# Prediction: a heavier valley with an unchanged infrared gap

In a silicon-like crystal, the two lowest conduction bands meet at X. Making the two atoms of the cell unlike, as in zincblende, separates them by a splitting $s=2|\Delta|$. The curves come from a spinless two-band formula, with its slope and curvature parameters fitted to a pseudopotential calculation for the silicon-like case.

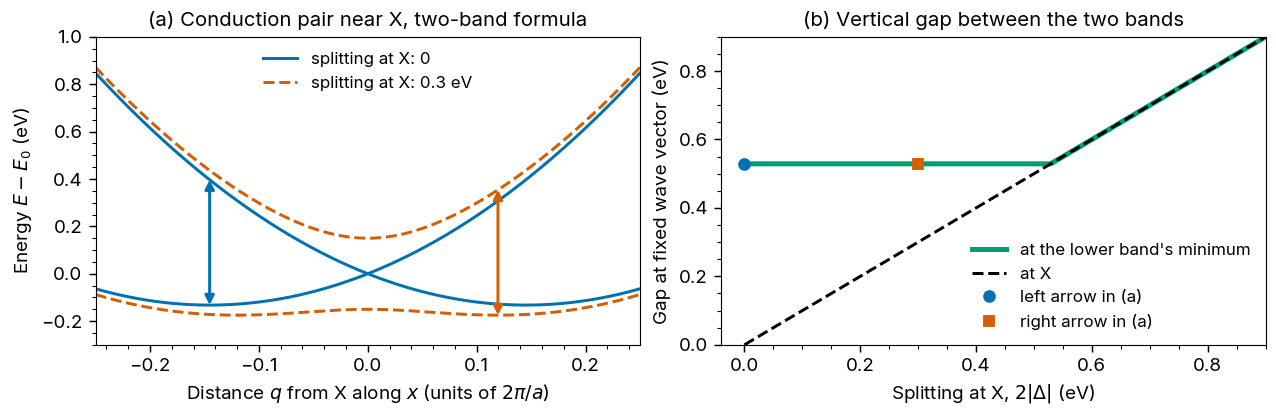

Compare the arrows in (a). The orange one stands closer to X and lower in energy, yet it has the same length as the blue one. That shared length is the plateau in (b).

**The change:** raise the dashed pair's splitting from 0.3 to 0.4 eV and keep everything else fixed.

**Predicted figure:** in (a), the right arrow moves inward to $q\approx0.095$, again without changing length. The dashed bands at X move to $\pm0.20$ eV, and the hump between the two lower minima shrinks to about 8 meV. In (b), the orange square slides right along the plateau.

The argument uses the formula behind the curves,

$$E-E_0=\beta q^2\pm\sqrt{(s/2)^2+\alpha^2q^2},$$

where $\alpha$ is the slope of the crossing at $s=0$ and $\beta$ the common curvature coefficient. A minimum away from X requires the square root to equal $\alpha^2/2\beta$, whatever the splitting. The vertical gap there is therefore fixed at $s_c=\alpha^2/\beta$, which is also the splitting at the corner in (b). A larger $s$ must be paid for by a smaller $q$.

The curvature does not share this constancy. Differentiating the lower band twice at its minimum gives the mass along $x$:

$$\frac{m(s)}{m(0)}=\frac{1}{1-(s/s_c)^2}=\left[\frac{q_{\min}(0)}{q_{\min}(s)}\right]^2 .$$

Read $s_c$ at the corner and insert it. The mass is about 1.5 times its unsplit value at $s=0.3$ eV and about 2.3 times at 0.4 eV. The positions of the two arrows already give the first ratio.

**Predicted measurements:** two experiments on cold, dilute electrons in this valley should respond differently.

- **Infrared absorption**, with light polarized along $x$, probes the vertical gap. Its photon energy should stay put. The transition is allowed within this pair because $s\neq0$.
- **Cyclotron resonance**, with the field direction varied to extract the mass along $x$, should show that mass rising by a factor of about 1.6 between the two splittings.

Together they give the splitting at X, where the electrons do not sit: absorption supplies $s_c$, and the mass ratio then supplies $s$.

The prediction holds $\alpha$ and $\beta$ fixed, whereas unlike atoms also alter both. In a full calculation for one zincblende model with $s=0.515$ eV, the minimum is already at X, although the formula still places it slightly away. A drift of the absorption energy while the minimum remains off X would signal such a change in the band parameters.